# Permutation cycles and the canonical recursion for ideal quantum gases

**Premises and notation.** $N$ identical, non-interacting particles of mass $m$, each with a single internal state, are in equilibrium at temperature $T$, and $\beta=1/k_BT$. The one-particle Hamiltonian is $\hat h=\hat p^2/2m+U(\mathbf r)$, with $U$ continuous and bounded below. Its levels $\epsilon_0\le\epsilon_1\le\dots$ are discrete, and its partition function is finite for every $\beta>0$:

$$z(\beta)=\operatorname{Tr}e^{-\beta\hat h}=\sum_j e^{-\beta\epsilon_j},\qquad z_k\equiv z(k\beta).$$

The unnormalised one-particle density matrix is $\rho(\mathbf r,\mathbf r';\beta)=\langle\mathbf r|e^{-\beta\hat h}|\mathbf r'\rangle$. The sign $\eta$ is $+1$ for bosons and $-1$ for fermions. $Z_N$ is the canonical partition function, with $Z_0=1$. The fugacity is $\xi=e^{\beta\mu}$, where $\mu$ is the chemical potential.

## Problem 1. A ring of $k$ paths

(a) Write $\rho$ as an imaginary-time path integral.

(b) Join $k$ density matrices in a ring and integrate over the $k$ junctions.

(c) Find $z_k$ for a free particle in a periodic cube of side $L$ and volume $V=L^3$, with its limits for short and long rings.

**Solution.**

(a) Insert a complete set of positions into $e^{-(\beta_1+\beta_2)\hat h}=e^{-\beta_1\hat h}e^{-\beta_2\hat h}$:

$$\rho(\mathbf r,\mathbf r';\beta_1+\beta_2)=\int d^3r''\,\rho(\mathbf r,\mathbf r'';\beta_1)\,\rho(\mathbf r'',\mathbf r';\beta_2).\tag{1}$$

For $U=0$ in unbounded space, the Gaussian integral over momentum gives

$$\rho_{\rm free}(\mathbf r,\mathbf r';\beta)=\frac{1}{\lambda^3}\,e^{-\pi|\mathbf r-\mathbf r'|^2/\lambda^2},\qquad \lambda=\sqrt{\frac{2\pi\hbar^2\beta}{m}}.\tag{2}$$

This defines the thermal wavelength $\lambda$. Use (1) to cut $\beta$ into $J$ slices, and replace each slice by $\rho_{\rm free}\,e^{-\beta U/J}$, with $\rho_{\rm free}$ taken at $\beta/J$. By the Trotter product formula the limit $J\to\infty$ is $\rho$. The limit is written

$$\rho(\mathbf r,\mathbf r';\beta)=\int_{\mathbf r(0)=\mathbf r'}^{\mathbf r(\beta\hbar)=\mathbf r}\mathcal D\mathbf r\,\exp\left[-\frac1\hbar\int_0^{\beta\hbar}d\tau\left(\frac m2\dot{\mathbf r}^2+U(\mathbf r)\right)\right].$$

(b) Each integration over a junction joins two factors by (1). After $k-1$ of them one diagonal element remains:

$$\int d^3r_1\cdots d^3r_k\,\rho(\mathbf r_1,\mathbf r_2;\beta)\,\rho(\mathbf r_2,\mathbf r_3;\beta)\cdots\rho(\mathbf r_k,\mathbf r_1;\beta)=\int d^3r_1\,\rho(\mathbf r_1,\mathbf r_1;k\beta)=z_k.\tag{3}$$

So $k$ paths of duration $\beta\hbar$, joined end to end, form one closed path of duration $k\beta\hbar$. Its weight is the partition function of one particle at temperature $T/k$.

(c) Define

$$\sigma=\frac{\lambda^2}{L^2},\qquad \theta(s)=\sum_{j=-\infty}^{\infty}e^{-\pi sj^2}.$$

The momenta are $2\pi\hbar\,\mathbf j/L$ with integer vectors $\mathbf j$. Hence $\beta\epsilon_{\mathbf j}=\pi\sigma|\mathbf j|^2$, the ground level is non-degenerate with $\epsilon_0=0$, and $z_k=\theta(k\sigma)^3$.

The same trace can be taken over paths. A closed path in the periodic cube ends at a displacement $L\mathbf w$ from its start, where the integer vector $\mathbf w$ is its winding number. Sum (2) over $\mathbf w$ at inverse temperature $k\beta$, where the thermal wavelength is $\sqrt k\,\lambda$, and integrate over the starting point. The two forms are

$$z_k=\theta(k\sigma)^3=\frac{V}{\lambda^3k^{3/2}}\;\theta\!\left(\frac1{k\sigma}\right)^3.\tag{4}$$

Since $\theta(s)\to1$ as $s\to\infty$,

$$\frac{z_k}{V}\to\frac1{\lambda^3k^{3/2}}\quad(L\to\infty,\ k\text{ fixed}),\qquad z_k\to1\quad(k\sigma\to\infty).\tag{5}$$

The first limit is the contribution of zero winding. The second is the contribution of the ground level.

## Problem 2. From permutations to cycles

Express $Z_N$ through $z_1,\dots,z_N$. Write out $Z_2$ and $Z_3$.

**Solution.**

The projector on symmetric or antisymmetric states is $\frac1{N!}\sum_P\eta^{[P]}\hat P$. Here $\hat P$ permutes the particle labels, and $[P]$ is the number of transpositions in a decomposition of $P$. The Hamiltonian is a sum of one-particle terms, so the density matrix of labelled particles is a product. Its trace with the projector is

$$Z_N=\frac1{N!}\sum_P\eta^{[P]}\int d^3r_1\cdots d^3r_N\prod_{i=1}^N\rho(\mathbf r_i,\mathbf r_{P(i)};\beta).\tag{6}$$

*Weight of a permutation.* Each $P$ splits into disjoint cycles. Let $c_k$ be the number of cycles of length $k$, so that $\sum_kkc_k=N$. Different cycles share no coordinate, so the integral factorises into rings of the form (3). A $k$-cycle is a product of $k-1$ transpositions. It therefore contributes the factor $\eta^{k-1}z_k$, and $P$ has the weight $\prod_k(\eta^{k-1}z_k)^{c_k}$.

*Number of permutations.* Fix a pattern of brackets with $c_k$ brackets of length $k$, and fill in the labels in $N!$ ways. Rotating the labels inside a bracket leaves $P$ unchanged, which gives a factor $k$ per cycle. Exchanging brackets of equal length also leaves it unchanged, which gives $c_k!$. The number of distinct permutations with the given $c_k$ is thus

$$\frac{N!}{\prod_kk^{c_k}\,c_k!}.$$

Multiply weight by number and divide by $N!$:

$$Z_N=\sum_{\{c_k\}:\ \sum_kkc_k=N}\ \prod_k\frac1{c_k!}\left(\frac{\eta^{k-1}z_k}{k}\right)^{c_k}.\tag{7}$$

This is the permutation-cycle expansion. For two and three particles,

$$Z_2=\frac{z_1^2+\eta z_2}{2},\qquad Z_3=\frac{z_1^3+3\eta z_1z_2+2z_3}{6}.$$

The identity permutation gives the Boltzmann term $z_1^N/N!$. The steps also hold with the integrals replaced by sums over an orthonormal basis, so (7) applies to a finite set of levels as well.

## Problem 3. The canonical recursion

(a) Derive a recursion for $Z_N$ by following the cycle that contains particle 1.

(b) For bosons, find the mean number $\nu_k$ of particles in cycles of length $k$.

(c) Apply the recursion to two levels with Boltzmann factors $a$ and $b$, up to $N=3$.

**Solution.**

(a) Let particle 1 lie in a cycle of length $k$. Its $k-1$ successors along the cycle are an ordered choice from $N-1$ labels, which can be made in $(N-1)!/(N-k)!$ ways. The cycle contributes $\eta^{k-1}z_k$. The other $N-k$ labels are permuted freely among themselves, and by (6) their weights add up to $(N-k)!\,Z_{N-k}$. Therefore

$$N!\,Z_N=\sum_{k=1}^N\frac{(N-1)!}{(N-k)!}\;\eta^{k-1}z_k\;(N-k)!\,Z_{N-k},$$

$$\boxed{Z_N=\frac1N\sum_{k=1}^N\eta^{k-1}\,z(k\beta)\,Z_{N-k}}\tag{8}$$

Starting from $Z_0=1$, the values $Z_1,\dots,Z_N$ take $N(N+1)/2$ terms in all, in place of the $N!$ terms of (6).

(b) For bosons every weight is positive, so the normalised weights are probabilities on the permutations. The $k$th term of (8), divided by $Z_N$, is the probability that particle 1 lies in a $k$-cycle. All labels are equivalent, so multiplication by $N$ gives

$$\nu_k=k\langle c_k\rangle=z_k\,\frac{Z_{N-k}}{Z_N}.\tag{9}$$

For bosons the recursion is thus the sum rule $\sum_{k=1}^N\nu_k=N$.

(c) Here $z_k=a^k+b^k$ and $Z_1=a+b$. Equation (8) gives $Z_2=\frac12(z_1Z_1+\eta z_2)$ and $Z_3=\frac13(z_1Z_2+\eta z_2Z_1+z_3)$:

| | $Z_2$ | $Z_3$ |
|---|---|---|
| bosons | $a^2+ab+b^2$ | $a^3+a^2b+ab^2+b^3$ |
| fermions | $ab$ | $0$ |

Each allowed set of occupation numbers appears once. For three fermions in two levels the cycle terms cancel, as the Pauli principle requires.

## Problem 4. The grand partition function

(a) Sum $\Xi=\sum_{N\ge0}\xi^NZ_N$ and state the condition for convergence.

(b) Recover the Bose and Fermi occupations, and the recursion.

(c) Find the distribution of the cycle numbers $c_k$ for bosons.

**Solution.**

(a) In (7) write $\xi^N=\prod_k\xi^{kc_k}$. The sum over $N$ removes the constraint on the $c_k$, and each of them runs independently over the non-negative integers:

$$\Xi=\prod_{k\ge1}\ \sum_{c_k\ge0}\frac1{c_k!}\left(\frac{\eta^{k-1}\xi^kz_k}{k}\right)^{c_k}=\prod_{k\ge1}\exp\left(\frac{\eta^{k-1}\xi^kz_k}{k}\right),$$

$$\boxed{\ln\Xi=\sum_{k=1}^\infty\eta^{k-1}\,\frac{e^{k\beta\mu}\,z(k\beta)}{k}}\tag{10}$$

The definition of $z_k$ gives the bounds

$$e^{-k\beta\epsilon_0}\le z_k\le z_1\,e^{-(k-1)\beta\epsilon_0}.$$

By the upper bound the series converges absolutely for $\mu<\epsilon_0$, which justifies the rearrangement. By the lower bound its terms grow without limit for $\mu>\epsilon_0$, for either sign $\eta$. We take $\mu<\epsilon_0$ in (10). The finite sum (8) needs no such condition.

(b) Insert $z_k=\sum_je^{-k\beta\epsilon_j}$ and use $\sum_k\eta^{k-1}y^k/k=-\eta\ln(1-\eta y)$ for $|y|<1$:

$$\ln\Xi=-\eta\sum_j\ln\left(1-\eta\,\xi e^{-\beta\epsilon_j}\right),\qquad \langle N\rangle=\xi\frac{\partial\ln\Xi}{\partial\xi}=\sum_j\frac1{e^{\beta(\epsilon_j-\mu)}-\eta}.$$

Differentiating (10) itself gives

$$\xi\frac{\partial\Xi}{\partial\xi}=\Xi\sum_{k\ge1}\eta^{k-1}\xi^kz_k.$$

The coefficient of $\xi^N$ is $NZ_N$ on the left and $\sum_k\eta^{k-1}z_kZ_{N-k}$ on the right. This is (8) again.

(c) For bosons the weight of a set $\{c_k\}$ in part (a) is a product of factors $(\xi^kz_k/k)^{c_k}/c_k!$. The $c_k$ are therefore independent Poisson variables, with

$$\langle c_k\rangle=\operatorname{Var}c_k=\frac{\xi^kz_k}{k},\qquad \nu_k=k\langle c_k\rangle=\xi^kz_k.\tag{11}$$

The factor $\xi^k$ takes the place of the canonical ratio $Z_{N-k}/Z_N$ in (9).

## Problem 5. Free bosons: saturation of the finite cycles

Take free bosons in the periodic cube, in the grand canonical ensemble.

(a) At fixed $\xi<1$ and $L\to\infty$, find the density $n_k$ of particles in $k$-cycles and the total density $n$.

(b) At fixed mean density $n$, find the density of particles in finite cycles, defined with the limits in this order:

$$n_{\rm fin}=\lim_{K\to\infty}\ \lim_{L\to\infty}\ \frac1V\sum_{k=1}^K\nu_k.$$

(c) At saturation, bound the share of $n_{\rm fin}$ that lies in cycles longer than $K$.

**Solution.**

(a) Combine (11) with the first limit in (5):

$$\boxed{n_k=\lim_{L\to\infty}\frac{\nu_k}{V}=\frac{e^{k\beta\mu}}{\lambda^3k^{3/2}}}\tag{12}$$

This counts particles. The number of $k$-cycles per volume is $n_k/k=\xi^k/(\lambda^3k^{5/2})$.

With $\epsilon_0=0$ we have $z_k\le z_1$, and $z_1/V$ stays bounded as $L\to\infty$. A geometric series in $\xi$ thus dominates $\sum_k\nu_k/V$, and the limit may be taken term by term:

$$n\lambda^3=g_{3/2}(\xi),\qquad g_{3/2}(\xi)\equiv\sum_{k=1}^\infty\frac{\xi^k}{k^{3/2}}.\tag{13}$$

(b) The function $g_{3/2}$ increases strictly with $\xi$. As $\xi\to1$ it tends to the finite value $\zeta(3/2)$ = 2.612, where $\zeta$ is the Riemann zeta function. This value defines a critical density at given $T$, or a critical temperature at given $n$:

$$\boxed{n_c\lambda^3=\zeta(3/2)},\qquad k_BT_c=\frac{2\pi\hbar^2}{m}\left(\frac{n}{\zeta(3/2)}\right)^{2/3}.\tag{14}$$

In a finite cube the mean density rises from zero to infinity as $\xi$ goes from 0 to 1, because $z_k\ge1$. Each $n$ therefore fixes one fugacity $\xi_L$.

- For $n<n_c$, $\xi_L$ tends to the root of (13). The densities (12) add up to $n$, so $n_{\rm fin}=n$.
- For $n\ge n_c$, any fixed $\xi<1$ gives a limiting density below $n$. Hence $\xi_L\to1$ and $n_k=1/(\lambda^3k^{3/2})$, so $n_{\rm fin}=n_c$.

Together, $n_{\rm fin}=\min(n,n_c)$. The finite cycles saturate at $n\lambda^3=\zeta(3/2)$, and further particles leave every $n_k$ unchanged.

(c) The summand $k^{-3/2}$ decreases, so its sum over $k>K$ lies between its integrals from $K+1$ and from $K$ to infinity:

$$\frac{2}{\zeta(3/2)\sqrt{K+1}}<\frac1{n_c}\sum_{k>K}n_k<\frac{2}{\zeta(3/2)\sqrt K}.$$

Below saturation the factor $\xi^k$ cuts the distribution off exponentially, on the scale $k=1/(\beta|\mu|)$. At saturation the share beyond $K$ falls as $K^{-1/2}$.

## Problem 6. The excess particles

Take $N$ free bosons in the periodic cube, in the canonical ensemble.

(a) Express the mean occupation $\langle N_0\rangle$ of the ground level through the $Z_N$.

(b) Write $Z_{N-k}/Z_N$ as a ratio of probabilities, and bound $\langle N_0\rangle$ from below.

(c) For $L\to\infty$ at fixed $n=N/V>n_c$, find the cycles that hold the excess density $n-n_c$.

**Solution.**

(a) Take a state with at least $k$ particles in the ground level and remove $k$ of them. This maps such states one to one onto all states of $N-k$ particles. Since $\epsilon_0=0$, the energy is unchanged. The probability of $N_0\ge k$ is therefore $Z_{N-k}/Z_N$. Summing these probabilities gives the mean:

$$\langle N_0\rangle=\sum_{k=1}^N\frac{Z_{N-k}}{Z_N}.\tag{15}$$

(b) Let $Z'_{N'}$ be the partition function of $N'$ bosons restricted to the excited levels. Its cycle weights are $z_k-1$. The remaining particles sit at zero energy, so

$$Z_N=\sum_{N'=0}^NZ'_{N'}.$$

The lowest excited level is positive, so Problem 4 applies to the excited levels at $\mu=0$, and $\Xi'=\sum_{N'\ge0}Z'_{N'}$ is finite. Treat $N'$ as a random variable with probabilities $Z'_{N'}/\Xi'$, and let $F(y)$ be the probability of $N'\le y$. Then $Z_N=\Xi'F(N)$, and

$$\frac{Z_{N-k}}{Z_N}=\frac{F(N-k)}{F(N)}\le1,\qquad \nu_k=z_k\,\frac{F(N-k)}{F(N)}.\tag{16}$$

By (11), $N'=\sum_kkc_k$ with independent Poisson variables $c_k$ of mean $(z_k-1)/k$. Its mean and variance are

$$\overline{N'}=\sum_{k\ge1}(z_k-1),\qquad \operatorname{Var}N'=\sum_{k\ge1}k\,(z_k-1).\tag{17}$$

Subtract (15) from the sum rule $\sum_k\nu_k=N$ and use (16):

$$N-\langle N_0\rangle=\sum_{k=1}^N(z_k-1)\frac{Z_{N-k}}{Z_N}\le\overline{N'}.\tag{18}$$

Thus $\langle N_0\rangle\ge N-\overline{N'}$ in a cube of any size.

(c) *A bound on the weights.* The function $s^{3/2}e^s[\theta(s)^3-1]$ is continuous for $s>0$. It tends to 1 as $s\to0$, by (4). It tends to 0 as $s\to\infty$, where $\theta^3-1\sim6e^{-\pi s}$. It therefore has a finite upper bound $B$, and

$$z_k-1\le B\,(k\sigma)^{-3/2}e^{-k\sigma},\qquad \sigma^{-3/2}=V/\lambda^3.$$

*Mean.* The terms $(z_k-1)/V$ are dominated by the summable sequence $B/(\lambda^3k^{3/2})$. Taking the limit (5) term by term gives $\overline{N'}/V\to n_c$.

*Variance.* Bound the sum of decreasing terms by an integral:

$$\operatorname{Var}N'\le B\,\sigma^{-3/2}\int_0^\infty dk\,k^{-1/2}e^{-k\sigma}=B\sqrt\pi\,\frac{L^4}{\lambda^4}.$$

The variance of $N'/V$ thus vanishes at least as fast as $L^{-2}$. By Chebyshev's inequality $F$ becomes a step: $F(yV)\to0$ for $y<n_c$, and $F(yV)\to1$ for $y>n_c$. In particular $F(N)\to1$.

*Finite cycles.* At fixed $k$, $F(N-k)\to1$ too, and (16) gives $\nu_k/V\to1/(\lambda^3k^{3/2})$. The canonical ensemble has the same saturated finite cycles as Problem 5.

*Macroscopic cycles.* Let $k/V\to x>0$. Then $k\sigma$ grows as $x\lambda^2L$, so $z_k\to1$ by (5), and

$$\nu_k\to\begin{cases}1,&0<x<n-n_c,\\0,&n-n_c<x\le n.\end{cases}\tag{19}$$

Each cycle length on this plateau holds one particle on average. For $0<\delta<n-n_c$, the cycles with $k\ge\delta V$ hold the density $\int_\delta^{n-n_c}dx=n-n_c-\delta$. Letting $\delta\to0$ shows that the macroscopic cycles hold the whole excess.

The ratio $Z_{N-k}/Z_N$ tends to the same step as (19). Equation (15) then gives

$$\frac{\langle N_0\rangle}{N}\to1-\frac{n_c}{n}=1-\left(\frac T{T_c}\right)^{3/2}.\tag{20}$$

In this limit the density in macroscopic cycles equals the condensate density $\langle N_0\rangle/V$.

## Problem 7. Excitons in Cu₂O at 1 K

Model an exciton as a hydrogen-like pair of an electron and a hole in isotropic parabolic bands. The assumed band masses are $m_e$ = 1.0 $m_0$ and $m_h$ = 0.7 $m_0$, where $m_0$ is the free-electron mass. Screen the attraction with the static dielectric constant of Cu₂O, $\varepsilon_r$ = 7.5 (compiled value, Kavoulakis 1997, temperature not stated).

Assume further that the excitons are non-interacting point bosons of mass $m=m_e+m_h$, in one non-degenerate 1s internal state. Their number is conserved, and they are in equilibrium at $T$ = 1 K. All results below are those of this model.

Consider the densities $n_A$ = 10¹⁶ cm⁻³ and $n_B$ = 2 × 10¹⁶ cm⁻³, in the limit $L\to\infty$.

(a) Compare the exciton radius with the mean spacing at $n_B$, and the first internal excitation energy with $k_BT$.

(b) Find $\lambda$, $n_c$ and the two critical temperatures.

(c) Find how the excitons are shared among the cycle lengths at each density.

**Solution.**

(a) The reduced mass is $m_r=m_em_h/(m_e+m_h)$ = 0.412 $m_0$. With elementary charge $e$ and vacuum permittivity $\varepsilon_{\rm vac}$, the hydrogen formulas for radius and binding energy read

$$a_X=\frac{4\pi\varepsilon_{\rm vac}\varepsilon_r\hbar^2}{m_re^2},\qquad E_X=\frac{\hbar^2}{2m_ra_X^2}.$$

They give $a_X$ = 0.964 nm and $E_X$ = 99.6 meV. The spacing $n_B^{-1/3}$ = 36.8 nm is 38 times the radius. The first internal excitation costs $\frac34E_X$, which is 867 times the thermal energy $k_BT$ = 0.0862 meV.

(b) With $m$ = 1.70 $m_0$, equation (2) gives $\lambda$ = 57.2 nm. By (14) the finite cycles saturate at

$n_c=\zeta(3/2)/\lambda^3$ = 1.40 × 10¹⁶ cm⁻³.

At $n_A$ the degeneracy parameter is $n_A\lambda^3$ = 1.87, and $T_c$ = 0.800 K. This gas is below saturation. At $n_B$ the values are $n_B\lambda^3$ = 3.74 and $T_c$ = 1.27 K. This gas is above saturation.

(c) At $n_A$, the root of (13) is $\xi$ = 0.948. The chemical potential is $\mu=k_BT\ln\xi$ = −0.00464 meV, and the cutoff length is $1/(\beta|\mu|)$ = 18.6. At $n_B$ the finite cycles have $\xi=1$.

By (12), the share of the excitons in $k$-cycles is

$$\frac{n_k}{n}=\frac{\xi^k}{n\lambda^3\,k^{3/2}}.$$

| Cycle length | Share at $n_A$ | Share at $n_B$ |
|---|---|---|
| $k=1$ | 0.507 | 0.268 |
| $k=2$ | 0.170 | 0.095 |
| $k=3$ | 0.088 | 0.052 |
| $k=4$ | 0.054 | 0.033 |
| finite, $k>4$ | 0.181 | 0.252 |
| macroscopic | 0 | 0.301 |

At $n_A$ a share 0.493 of the excitons lies in exchange cycles, $k\ge2$, although there is no condensate. At $n_B$ the finite cycles hold $n_c$. The remaining 6.02 × 10¹⁵ cm⁻³ form the condensate and, by (19), are spread evenly over macroscopic cycle lengths up to 0.301 $N$.

## Problem 8. The recursion for a small exciton gas

Put $N$ = 20 of the model excitons in a periodic cube of side $L$ = 100 nm at 1 K, so that the density is $n_B$. Use the recursion to find the cycle distribution and the ground-level occupation. Compare with the limit $L\to\infty$.

**Solution.**

Here $\sigma=\lambda^2/L^2$ = 0.327, and (4) gives the weights $z_k=\theta(k\sigma)^3$. Run (8) with $\eta=+1$ from $Z_0=1$. The first steps are $Z_1$ = 5.354, $Z_2$ = 15.33 and $Z_3$ = 31.34, and the last is $Z_N$ = 146.1. Equation (9) then gives the distribution:

| $k$ | $z_k$ | $Z_{N-k}/Z_N$ | $\nu_k$ |
|---|---|---|---|
| 1 | 5.354 | 0.9999 | 5.354 |
| 2 | 1.987 | 0.9997 | 1.986 |
| 3 | 1.302 | 0.9993 | 1.301 |
| 5 | 1.036 | 0.9971 | 1.033 |
| 10 | 1.000 | 0.9390 | 0.939 |
| 14 | 1.000 | 0.6367 | 0.637 |
| 16 | 1.000 | 0.3531 | 0.353 |
| 20 | 1.000 | 0.0068 | 0.007 |

*Short cycles.* For $k\le3$ the ratio $Z_{N-k}/Z_N$ is within one percent of 1. These cycles are saturated to that accuracy, $\nu_k\approx z_k$. The value of $\nu_1$ is to be compared with $V/\lambda^3$ = 5.352 from (12) at $\xi=1$.

*Plateau.* Beyond $k=1/\sigma$ = 3.06 the weights approach 1. From $k=5$ to $k=10$, $\nu_k$ stays within a tenth of the plateau value 1 of (19).

*Edge.* Equation (17) gives $\overline{N'}$ = 5.80, with standard deviation 2.82. By (16) this spread rounds the step of (19). The ratio $Z_{N-k}/Z_N$ passes through $\frac12$ between $k=14$ and $k=16$, an interval that contains $N-\overline{N'}$ = 14.2.

*Ground level.* Equation (15) gives $\langle N_0\rangle$ = 14.2, a fraction 0.710 of the excitons. In this cube $\overline{N'}$ is smaller than $n_cV$ = 14.0. The bound (18) therefore forces the ground-level fraction above the value $1-n_c/n_B$ = 0.301 that the model excitons reach at the same density and temperature as $L\to\infty$.

The mean number $\nu_k$ of excitons in $k$-cycles is plotted against $k$ for $N$ = 20, $L$ = 100 nm and $T$ = 1 K, together with the weight $z_k$ and its zero-winding part $V/(\lambda^3k^{3/2})$. The shortest cycles follow the $k^{-3/2}$ law of the saturated infinite gas, and longer ones leave it to follow $z_k$ onto the plateau at 1. Around $k=N-\overline{N'}$ = 14.2 the distribution drops below the plateau, in the rounded form of the step (19).

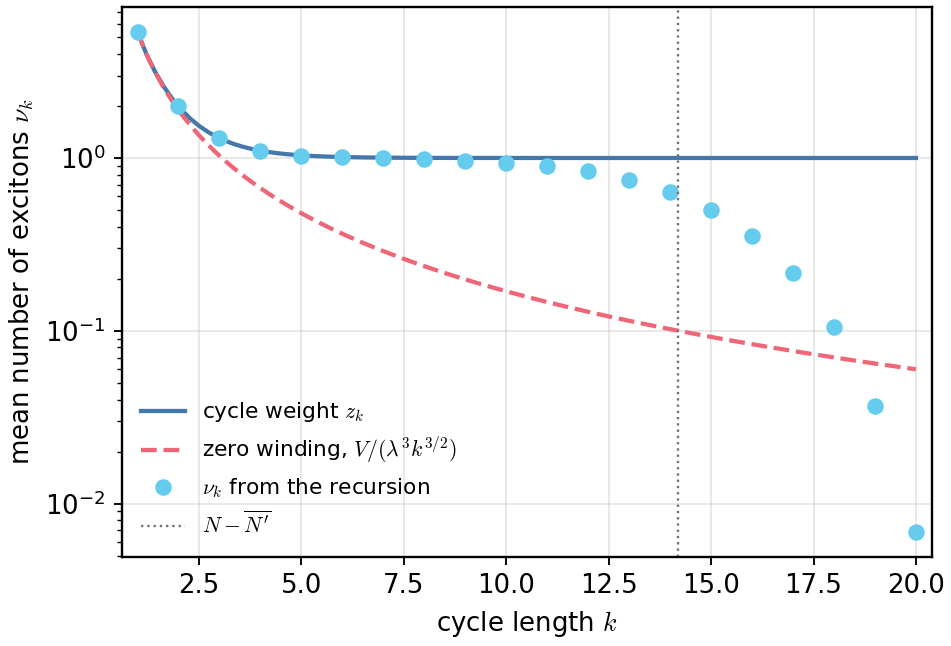

